\section*{Second-layer nucleation in the lonely-adatom regime}

\textbf{Problem.} Atoms are deposited on top of a circular island that is bounded by a strong step-edge barrier. Two adatoms that meet form a stable nucleus. Derive the nucleation rate on the island when its top is empty most of the time, and compare it with the mean-field rate. Evaluate both for a model of Pt(111) islands of radius 3 nm at 300 K.

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] The top of the island is a disc of fixed radius $R$ and area $A=\pi R^2$. Atoms land on it at uniformly distributed positions, as a Poisson process with flux $F$ (atoms per unit area and time). The arrival rate is $\lambda=\pi R^2F$. No atom desorbs, and none climbs onto the island from below.

\item[P2.] Adatoms diffuse independently with diffusion coefficient $D$. They leave over the edge with an outward current per unit length equal to $D/l$ times the density $n$ at the edge:
\begin{equation}
-D\,\frac{\partial n}{\partial r}\bigg|_{r=R}=\frac{D}{l}\,n(R).
\label{eq:edge}
\end{equation}
This condition defines the Ehrlich--Schwoebel length $l$. The edge is a perfect sink for $l\to0$ and a reflecting wall for $l\to\infty$.

\item[P3.] The critical nucleus is one atom: the first meeting of two adatoms produces a stable dimer. Each pair on the island meets at a constant rate $\kappa$, independently of the escape events. We write
\begin{equation}
\kappa=\frac{2\sigma D}{A},
\label{eq:kappa}
\end{equation}
which defines the dimensionless capture number $\sigma$, taken to be independent of $l$ and $F$.

\item[P4.] The edge barrier is strong: $\varepsilon=R/l\ll1$.

\item[P5.] Two adatoms meet before either escapes: $\kappa\tau\gg1$, where $\tau$ is the mean residence time of a single adatom.

\item[P6.] The adatoms are lonely: $N=\lambda\tau\ll1$, so that the residence time is short compared with the mean interval between arrivals.
\end{enumerate}

The nucleation rate $\omega$ is defined as the inverse of the mean time that passes until the first dimer forms on an initially empty island. It is a rate per island, not per unit area.

\subsection*{Step 1. Density and residence time without nucleation}

With the meetings switched off, the stationary mean density obeys
\begin{equation}
\frac{D}{r}\,\frac{d}{dr}\left(r\,\frac{dn}{dr}\right)+F=0 .
\label{eq:diffusion}
\end{equation}
One integration, with $n$ regular at $r=0$, gives $dn/dr=-Fr/(2D)$. The edge condition \eqref{eq:edge} then fixes $n(R)=FRl/(2D)$, and a second integration gives
\begin{equation}
n(r)=\frac{F}{4D}\left(R^2+2Rl-r^2\right).
\label{eq:profile}
\end{equation}

Let $S(t)$ be the probability that an atom is still on the island a time $t$ after landing. Its mean residence time is $\tau=\int_0^\infty S(t)\,dt$. The atoms present at a given moment are the survivors of all earlier arrivals, so their mean number is
\begin{equation}
\int_0^R n(r)\,2\pi r\,dr=\lambda\int_0^\infty S(t)\,dt=\lambda\tau=N .
\label{eq:number}
\end{equation}
The parameter $N$ of P6 is therefore the mean number of non-reacting adatoms on the island. The integral of \eqref{eq:profile} equals $\pi FR^3(4l+R)/(8D)$. Division by $\lambda$ yields
\begin{equation}
\tau=\frac{Rl}{2D}+\frac{R^2}{8D}=\frac{Rl}{2D}\left(1+\frac{\varepsilon}{4}\right).
\label{eq:tau}
\end{equation}
Under P4 the residence time reduces to $Rl/(2D)$, and the density becomes uniform with the value $FRl/(2D)$.

\subsection*{Step 2. Escape proceeds at the constant rate $1/\tau$}

The probability density $p(r,t)$ of one atom obeys $\partial_t p=D\nabla^2p$ with the edge condition \eqref{eq:edge} and the initial value $1/A$. The regular, radially symmetric modes are $J_0(xr/R)\exp(-Dx^2t/R^2)$, where $J_0$ and $J_1$ denote Bessel functions. Since $J_0'=-J_1$, the edge condition selects the positive roots $x_1<x_2<\dots$ of
\begin{equation}
x\,J_1(x)=\varepsilon\,J_0(x).
\label{eq:roots}
\end{equation}
By the Sturm--Liouville theorem these modes are complete and orthogonal with weight $r$. Expanding the uniform initial density in them and integrating over the disc gives
\begin{equation}
S(t)=\sum_j w_j\,e^{-Dx_j^2t/R^2},\qquad
w_j=\frac{2\left[\int_0^1uJ_0(x_ju)\,du\right]^2}{\int_0^1uJ_0^2(x_ju)\,du}.
\label{eq:survival}
\end{equation}
The integral in the numerator is $J_1(x_j)/x_j$, and that in the denominator is $[J_0^2(x_j)+J_1^2(x_j)]/2$. With $J_1/J_0=\varepsilon/x_j$ from \eqref{eq:roots},
\begin{equation}
w_j=\frac{4\varepsilon^2}{x_j^2\,(x_j^2+\varepsilon^2)} .
\label{eq:weights}
\end{equation}
The weights are positive, and they sum to $S(0)=1$.

For small $\varepsilon$ the first root is small. The expansion $xJ_1/J_0=x^2/2+x^4/16+O(x^6)$ turns \eqref{eq:roots} into
\begin{equation}
x_1^2=2\varepsilon\left[1-\frac{\varepsilon}{4}+O(\varepsilon^2)\right],\qquad
x_1^2+\varepsilon^2=2\varepsilon\left[1+\frac{\varepsilon}{4}+O(\varepsilon^2)\right].
\end{equation}
The first-order terms cancel in the product of these expressions, so $w_1=1+O(\varepsilon^2)$, and all higher modes together carry a weight of order $\varepsilon^2$. Comparison with \eqref{eq:tau} shows that $Dx_1^2/R^2=[1+O(\varepsilon^2)]/\tau$. Under P4 we thus have
\begin{equation}
S(t)=e^{-t/\tau}.
\label{eq:exponential}
\end{equation}
An adatom escapes at the rate $1/\tau$, however long it has already been on the island.

\subsection*{Step 3. Mean waiting time for the first dimer}

By P1, P3 and \eqref{eq:exponential}, the number $m$ of adatoms is a Markov process with three kinds of event. An arrival raises $m$ by one at the rate $\lambda$. An escape lowers $m$ by one at the rate $m/\tau$. Nucleation ends the process at the rate $\kappa m(m-1)/2$, which is $\kappa$ times the number of pairs.

The states with $m\ge3$ can be eliminated by enclosing the full process between two simpler ones.

\begin{enumerate}
\item[(a)] Discard every atom that arrives while two adatoms are present. The remaining atoms are a subset of those in the full process, and each of their meetings is also a meeting there. This process nucleates no earlier than the full one.

\item[(b)] Count the arrival of a third atom as immediate nucleation. This process coincides with the full one up to that arrival, and it nucleates no later. It follows from (a) by the replacement $\kappa\to\kappa+\lambda$.
\end{enumerate}

Consider process (a), and let $t_m$ be the mean time to nucleation from the state $m$. The mean time to the next event is the inverse of the total rate out of that state, and each event is chosen with a probability proportional to its rate. Hence
\begin{align}
\lambda\,t_0&=1+\lambda\,t_1, \label{eq:t0}\\
\left(\lambda+\frac1\tau\right)t_1&=1+\frac{t_0}{\tau}+\lambda\,t_2, \label{eq:t1}\\
\left(\kappa+\frac2\tau\right)t_2&=1+\frac{2t_1}{\tau}. \label{eq:t2}
\end{align}
Equation \eqref{eq:t0} gives $t_0-t_1=1/\lambda$. Equation \eqref{eq:t1} can be written as $\lambda(t_1-t_2)=1+(t_0-t_1)/\tau$, and equation \eqref{eq:t2} as $\kappa t_2=1+2(t_1-t_2)/\tau$. Solving them in this order, with $N=\lambda\tau$, we find
\begin{equation}
t_1-t_2=\frac1\lambda\left(1+\frac1N\right),\qquad
t_2=\frac1\kappa\left(1+\frac2N+\frac{2}{N^2}\right).
\end{equation}
The sum of $t_0-t_1$, $t_1-t_2$ and $t_2$ is
\begin{equation}
t_0=\frac{Q(\kappa\tau)}{\lambda^2\tau},\qquad
Q(z)=1+2N+\frac{2+2N+N^2}{z}.
\label{eq:waiting}
\end{equation}
In process (b) the argument $\kappa\tau$ becomes $(\kappa+\lambda)\tau=\kappa\tau+N$. The nucleation rate of the full process therefore lies between two bounds:
\begin{equation}
\frac{\lambda^2\tau}{Q(\kappa\tau)}\le\omega\le\frac{\lambda^2\tau}{Q(\kappa\tau+N)} .
\label{eq:bounds}
\end{equation}

\subsection*{Step 4. The lonely-adatom limit}

For $N\to0$ at fixed $\kappa\tau$, both denominators in \eqref{eq:bounds} tend to $1+2/(\kappa\tau)$. Under P6 the rate is thus
\begin{equation}
\omega=\lambda\cdot\lambda\tau\cdot\frac{\kappa}{\kappa+2/\tau}.
\label{eq:three}
\end{equation}
The first factor is the rate of arrivals. The second is, to first order in $N$, the probability that an arriving atom finds another one on the island. The third is the probability that the meeting, at the rate $\kappa$, precedes the escape of either partner, at the combined rate $2/\tau$.

Under P5 the third factor tends to one, so that $\omega=\lambda^2\tau$. Inserting $\lambda=\pi R^2F$ and the strong-barrier form $\tau=Rl/(2D)$ gives the result
\begin{equation}
\boxed{\;\omega=\frac{\pi^2F^2R^5\,l}{2D}\;}
\label{eq:result}
\end{equation}
Four powers of $R$ come from the two arrivals and the fifth from the residence time. The capture number has dropped out. The transport parameters enter through the ratio $D/l$, which by \eqref{eq:edge} is the velocity of escape over the edge.

To express the premises in terms of $R$ and $l$, we use \eqref{eq:kappa} and the same form of $\tau$:
\begin{equation}
\frac{\kappa\tau}{2}=\frac{\sigma l}{2\pi R},\qquad N=\frac{\pi FR^3l}{2D}.
\label{eq:groups}
\end{equation}
Within the model P1--P3, equation \eqref{eq:result} therefore holds in the range
\begin{equation}
l\gg R,\qquad \frac{2\pi R}{\sigma}\ll l\ll\frac{2D}{\pi FR^3}.
\label{eq:range}
\end{equation}

\subsection*{Step 5. The mean-field rate}

The mean-field rate is obtained by assigning a nucleation rate $\sigma Dn^2$ to each unit of area, with $n$ the density \eqref{eq:profile} of non-reacting adatoms. With the substitution $v=R^2-r^2$,
\begin{align}
\omega_{\mathrm{mf}}&=\sigma D\int_0^Rn^2\,2\pi r\,dr
=\frac{\pi\sigma F^2}{16D}\int_0^{R^2}(v+2Rl)^2\,dv \nonumber\\
&=\frac{\pi\sigma F^2R^4}{4D}\left(l^2+\frac{Rl}{2}+\frac{R^2}{12}\right).
\label{eq:mffull}
\end{align}
Under P4 this becomes
\begin{equation}
\omega_{\mathrm{mf}}=\frac{\pi\sigma F^2R^4l^2}{4D}.
\label{eq:mf}
\end{equation}
Division by \eqref{eq:result} gives $\omega_{\mathrm{mf}}/\omega=\sigma l/(2\pi R)$, which is large throughout the range \eqref{eq:range}. For the rate $Dn^2$ integrated over the island, that is, for $\sigma=1$,
\begin{equation}
\boxed{\;\frac{\omega_{\mathrm{mf}}}{\omega}=\frac{l}{2\pi R}\;}
\label{eq:ratio}
\end{equation}
The mean-field rate grows as $l^2$ and the rate \eqref{eq:result} as $l$, so no capture number independent of $l$ can make the two agree over this range.

\subsection*{Step 6. What the mean-field rate counts}

Suppose that adatoms meet at the rate $\kappa$ per pair but do not bind. The stationary probabilities $P_m$ of finding $m$ of them satisfy the balance $\lambda P_m=(m+1)P_{m+1}/\tau$. Its normalised solution is the Poisson distribution $P_m=e^{-N}N^m/m!$, for which the mean number of pairs is $N^2/2$. The mean rate of meetings is then
\begin{equation}
\frac{\kappa N^2}{2}=\sigma D\left(\frac NA\right)^2A=\omega_{\mathrm{mf}},
\label{eq:meetings}
\end{equation}
where the last equality uses the uniform density $n=N/A$ that follows from P4. The mean-field rate thus counts every meeting of atoms that do not bind.

Such pairs are created at the rate $\lambda N$. Each lasts a mean time $\tau/2$ and meets on average $\kappa\tau/2$ times. By P3, however, a pair is used up at its first meeting. Dividing \eqref{eq:meetings} by \eqref{eq:three} gives
\begin{equation}
\frac{\omega_{\mathrm{mf}}}{\omega}=1+\frac{\kappa\tau}{2},
\label{eq:overcount}
\end{equation}
which is the first meeting plus the mean number of repetitions that follow it. Under P5 the repetitions dominate, and \eqref{eq:groups} returns the factor $\sigma l/(2\pi R)$. The excess of the mean-field rate is the repeated counting of the same pair.

\subsection*{Step 7. Numerical illustration}

Take $R=3$ nm and $T=300$ K. We represent the top of the Pt(111) island by a model triangular lattice with the following assumed parameters: spacing $a=0.3$ nm, attempt frequency $\nu=10^{12}\ \mathrm{s^{-1}}$, diffusion barrier $E_D=0.25$ eV, additional edge barrier $E_S=0.2$ eV, capture number $\sigma=1$, and deposition rate $\Phi=0.01$ monolayers per second. The numbers that follow are results for this model, not properties of platinum.

Let the total hop rate be $\nu\exp(-E_D/k_BT)$, so that the mean square displacement $4Dt$ equals $a^2$ times the number of hops. Let $l/a$ be the inverse Boltzmann factor of the additional barrier. The area per site is $\sqrt3\,a^2/2$. Then
\begin{align}
D&=\frac{a^2\nu}{4}\,e^{-E_D/k_BT}=1.42 \times 10^{6}\ \mathrm{nm^2\,s^{-1}},\\
l&=a\,e^{E_S/k_BT}=687\ \mathrm{nm},\\
F&=\frac{2\Phi}{\sqrt3\,a^2}=0.128\ \mathrm{nm^{-2}\,s^{-1}}.
\end{align}
From \eqref{eq:kappa}, \eqref{eq:tau} and P1, the meeting time, the residence time and the interval between arrivals are
\begin{equation}
\frac1\kappa=9.95 \times 10^{-6}\ \mathrm{s},\qquad
\tau=7.26 \times 10^{-4}\ \mathrm{s},\qquad
\frac1\lambda=0.276\ \mathrm{s}.
\end{equation}
Premises P4, P5 and P6 are met, since
\begin{equation}
\varepsilon=0.00437,\qquad \kappa\tau=73.0,\qquad N=0.00264.
\end{equation}

The lonely-adatom formula \eqref{eq:result} gives
\begin{equation}
\omega=0.00955\ \mathrm{s^{-1}}
\end{equation}
per island. The lower bound in \eqref{eq:bounds}, which retains the finite values of $N$ and $\kappa\tau$, is $0.00926\ \mathrm{s^{-1}}$, and the upper bound exceeds it by the fraction $9.6 \times 10^{-7}$. The limiting formula lies 3.2 per cent above these bounds.

The mean-field formula \eqref{eq:mf} gives
\begin{equation}
\omega_{\mathrm{mf}}=0.348\ \mathrm{s^{-1}},
\end{equation}
which exceeds the lonely-adatom rate by the factor $l/(2\pi R)=36.4$.

The nucleation rate follows the lonely-adatom line \eqref{eq:result} well inside the range \eqref{eq:range}, between $\kappa\tau=2$ at $l=18.8$ nm and $N=1$ at $l=2.61 \times 10^{5}$ nm, while the mean-field rate \eqref{eq:mf} moves ever further above it as $l$ grows. The figure shows both formulas against $l$, together with the bounds \eqref{eq:bounds}, which coincide on this scale, for $\tau=Rl/(2D)$, $R=3$ nm, $\sigma=1$ and the above values of $D$ and $F$. The rate falls below the lonely-adatom line at small $l$, where a partner often escapes before the pair meets, and at large $l$, where it levels off near $\lambda/2$ because the second arrival almost always completes a dimer.

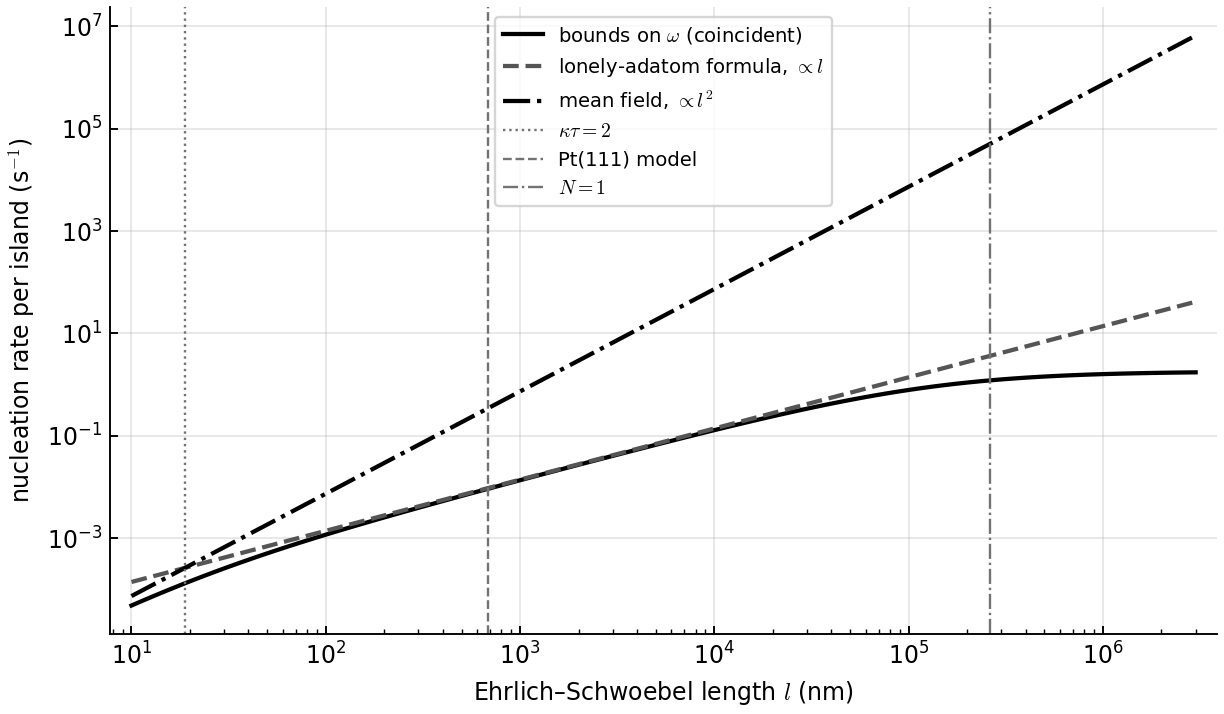

